\section*{Margin comments on the convergence of the Roothaan iteration}

\paragraph{The line under comment.}
Near a closed-shell solution with real orbitals, the deviation $x_n$ after $n$ iterations obeys, to first order,
\begin{equation}
x_{n+1}=-\Delta^{-1}K\,x_n ,\qquad K=(A+B)-\Delta ,
\label{map}
\end{equation}
and this linear iteration tends to zero from every start if and only if $0<A+B<2\Delta$ as quadratic forms. Here $i,j$ label occupied and $a,b$ virtual canonical orbitals, $\Delta$ is diagonal with entries $e_a-e_i$, and the aufbau rule with an open gap makes every entry positive. In the notation $(pq|rs)$ with $p,q$ on electron 1,
\begin{align*}
A_{ai,bj}&=(e_a-e_i)\delta_{ab}\delta_{ij}+2(ai|bj)-(ab|ij),\\
B_{ai,bj}&=2(ai|bj)-(aj|bi).
\end{align*}

\paragraph{At ``deviation'': what is $x$?}
It is the virtual--occupied block of the projector $P$ on the occupied orbitals, $x_{ai}=P_{ai}$, in the basis of the converged orbitals. Idempotency, $P^2=P$, makes the changes of the other two diagonal blocks second order. Mixing among occupied orbitals leaves $P$ unchanged, so degenerate occupied levels cause no ambiguity.

\paragraph{At ``obeys'': where does the minus sign come from?}
The density is $2P$, so a deviation $x$ changes the Fock matrix by
\begin{equation}
\delta F_{ai}=\sum_{bj}\bigl[4(ai|bj)-(ab|ij)-(aj|bi)\bigr]x_{bj}=(Kx)_{ai}.
\end{equation}
The next projector $P'$ commutes with the Fock matrix just built. The $ai$ element of that commutator, to first order, reads
\begin{equation}
(Kx)_{ai}+(e_a-e_i)\,x'_{ai}=0 ,
\end{equation}
which is \eqref{map}.

\paragraph{At ``if and only if'': why do quadratic forms decide?}
The matrix $-\Delta^{-1}K$ is not symmetric in general, but it is similar to the symmetric matrix
\begin{equation}
-\Delta^{-1/2}K\Delta^{-1/2}=1-\Delta^{-1/2}(A+B)\Delta^{-1/2}.
\end{equation}
Its eigenvalues $\mu$ are therefore real and its eigenvectors complete. All $\mu<1$ means $A+B>0$; all $\mu>-1$ means $A+B<2\Delta$. Convergence from every start requires both.

\paragraph{At the two bounds: what goes wrong beyond each?}
The energy is $E=E_*+2x^{T}(A+B)x$ to second order. Along an eigenvector $y$ the second term is $2(1-\mu)\,y^{T}\Delta y$. If $\mu>1$, it is negative: the solution is not a minimum, and it is a saddle if another direction rises. If $\mu<-1$, the deviation changes sign at each step and grows, an oscillation of period two in sign. For a single rotation with gap $g$ and coupling $k$, $\mu=-k/g$. At fixed $k>0$, the oscillation sets in when the gap falls below $k$.

\paragraph{An inverse problem: stretched N$_2$.}
Hold the nuclei at a separation of 2.0 \AA. Take as the model a closed shell with $\pi_u$ filled and $\pi_g$ empty, all other orbitals frozen, and the Fock matrix diagonalised within these $\pi$ orbitals. The equal-weight sum of the rotations $\pi_{u}\to\pi_{g}$ for the $x$ and $y$ components has symmetry $\Sigma_u^+$ and is alone in that symmetry. Its gap $g$ and coupling $k$ are unknown numbers.

Each run starts with a small rotation of this kind and records the axial dipole moment before ($d$) and after ($d'$) one iteration. A level shift $\lambda$ replaces the Fock matrix $F$ by $F-\lambda P$, with $P$ the current projector. The readings below are made for the exercise and rounded to 0.1 millidebye (mD).

\begin{center}
\begin{tabular}{cccc}
Run & $\lambda$ / eV & $d$ / mD & $d'$ / mD\\
\hline
1 & 0 & $20.0$ & $-32.2$\\
2 & $8$ & $40.0$ & $-18.8$\\
3 & $25$ & $40.0$ & $9.5$
\end{tabular}
\end{center}

Find $g$, $k$ and the shift above which the iteration converges, using runs 1 and 2. Use run 3 as a test.

\paragraph{Why a dipole ratio is an eigenvalue.}
Inversion reverses both $x$ and the dipole moment. Both the iteration and the dipole are thus odd functions of $x$, so $d'/d=\mu+O(x^2)$. The exercise takes the quadratic correction to lie below the rounding.

\paragraph{What the shift does to $\mu$.}
The solution itself stays, since $F$ and $P$ commute there. The gap becomes $g+\lambda$. The off-diagonal element $kx$ becomes $(k-\lambda)x$, because $P_{ai}=x_{ai}$. Hence
\begin{equation}
\mu_\lambda=\frac{\lambda-k}{g+\lambda}=1-\frac{g+k}{g+\lambda}.
\label{shift}
\end{equation}

\paragraph{Inverting the data.}
Run 1 gives $k=-\mu_0g$. Inserting this in \eqref{shift} and solving for $g$ gives
\begin{equation}
g=\frac{\lambda(1-\mu_\lambda)}{w},\qquad k=-\mu_0g,\qquad w=\mu_\lambda-\mu_0 .
\label{inverse}
\end{equation}
The ratios are $\mu_0=-1.610$ and $\mu_\lambda=-0.470$, so
\begin{equation}
g=10.32\ \mathrm{eV},\qquad k=16.61\ \mathrm{eV}.
\end{equation}
Run 1 alone yields the ratio $k/g$; the known shift supplies the energy scale.

Since $g+k>0$, $\mu_\lambda$ stays below 1 and rises with $\lambda\ge0$. It passes $-1$ at
\begin{equation}
\lambda_c=\frac{k-g}{2}=3.146\ \mathrm{eV},
\end{equation}
and every larger shift makes this mode converge. Without a shift, $A+B=g+k$ exceeds $2g$: the upper bound is violated while the lower one holds.

\paragraph{From rounding to ratios.}
Treat the rounding errors as independent and uniform over one rounding step $q$. Each reading then has standard uncertainty $u_d=q/\sqrt{12}$. Differentiating $\mu=d'/d$ gives
\begin{equation}
u(\mu)=\frac{u_d}{|d|}\sqrt{1+\mu^2},
\end{equation}
that is, $u(\mu_0)=0.0027$ and $u(\mu_\lambda)=8.0 \times 10^{-4}$.

\paragraph{From ratios to parameters.}
Differentiate \eqref{inverse} at fixed $\lambda$ and use $g+\lambda=\lambda(1-\mu_0)/w$:
\begin{align*}
dg&=\frac{g\,d\mu_0-(g+\lambda)\,d\mu_\lambda}{w},\\
dk&=\frac{-\mu_\lambda g\,d\mu_0+\mu_0(g+\lambda)\,d\mu_\lambda}{w},\\
d\lambda_c&=\frac{-(1+\mu_\lambda)g\,d\mu_0+(1+\mu_0)(g+\lambda)\,d\mu_\lambda}{2w}.
\end{align*}
The two ratios come from separate runs, so their contributions add in squares:
\begin{equation}
u(g)=0.028\ \mathrm{eV},\quad
u(k)=0.024\ \mathrm{eV},\quad
u(\lambda_c)=0.0076\ \mathrm{eV}.
\end{equation}

\paragraph{Why $u(\lambda_c)$ does not follow from $u(g)$ and $u(k)$ alone.}
Both measured ratios are negative, so each $d\mu$ moves $g$ and $k$ in the same direction. Their errors are positively correlated and partly cancel in $k-g$. Adding $u(g)$ and $u(k)$ in squares as if independent would give 0.018 eV for $\lambda_c$, which is too large.

\paragraph{Why the shift must not be tiny.}
From \eqref{shift},
\begin{equation}
w=\frac{(g+k)\lambda}{g(g+\lambda)} .
\end{equation}
As $\lambda\to0$, $w$ vanishes in proportion to $\lambda$, and the coefficients in $dg$ grow as $1/\lambda$: two nearly equal ratios cannot fix an energy scale.

\paragraph{The test.}
For run 3, \eqref{shift} predicts $\mu=0.2376$; the readings give $0.2375$. The difference is smaller than the standard uncertainty 7.4 × 10⁻⁴ of the measured ratio. The third run is thus consistent with one mode and the inferred pair $(g,k)$. The positive ratio also shows the change of sign that \eqref{shift} requires once $\lambda>k$.

The measured ratios $d'/d$ of the three runs are compared with the eigenvalue $\mu_\lambda$ of \eqref{shift} as a function of the shift, with $g=10.32$ eV and $k=16.61$ eV held fixed. The curve passes through runs 1 and 2 by construction, and run 3, which was not used to find $g$ and $k$, falls on it as well. The curve rises through $-1$ at $\lambda_c=3.146$ eV, where convergence sets in, and changes sign only at the larger shift $\lambda=k$.

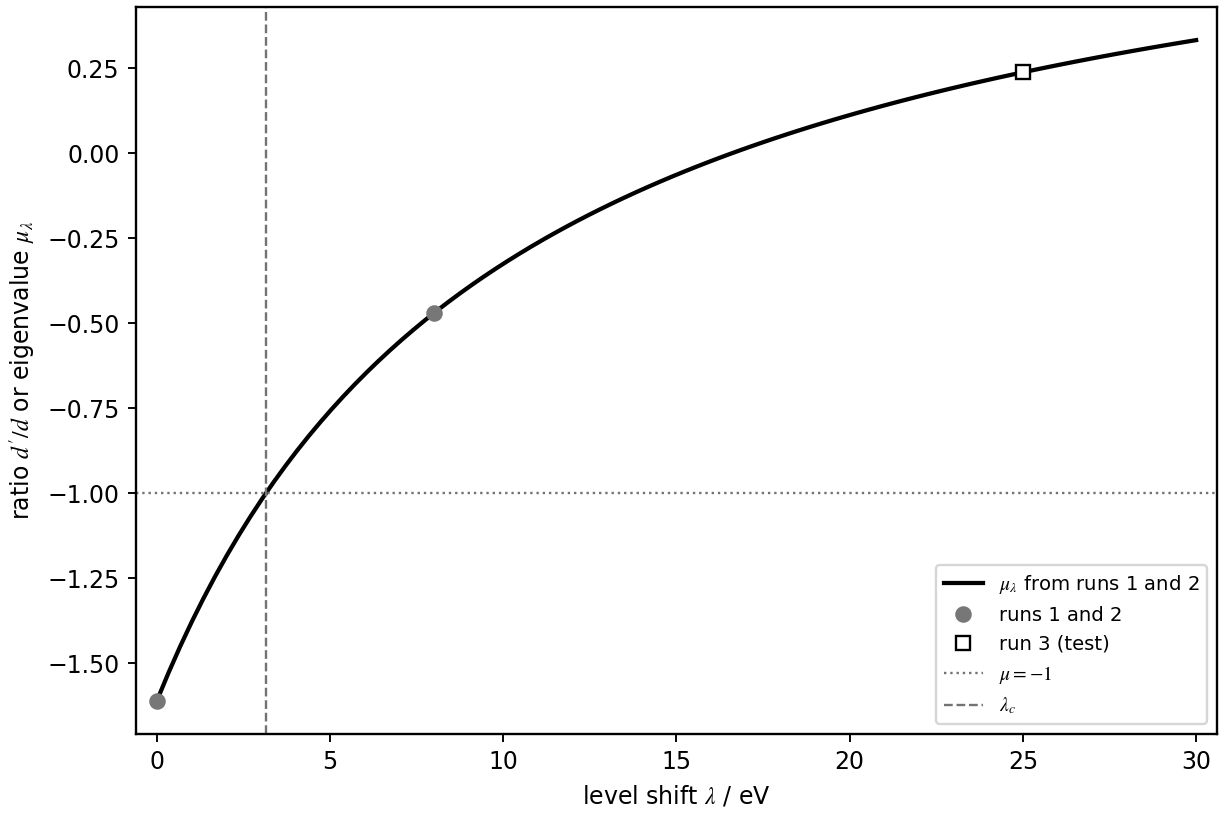

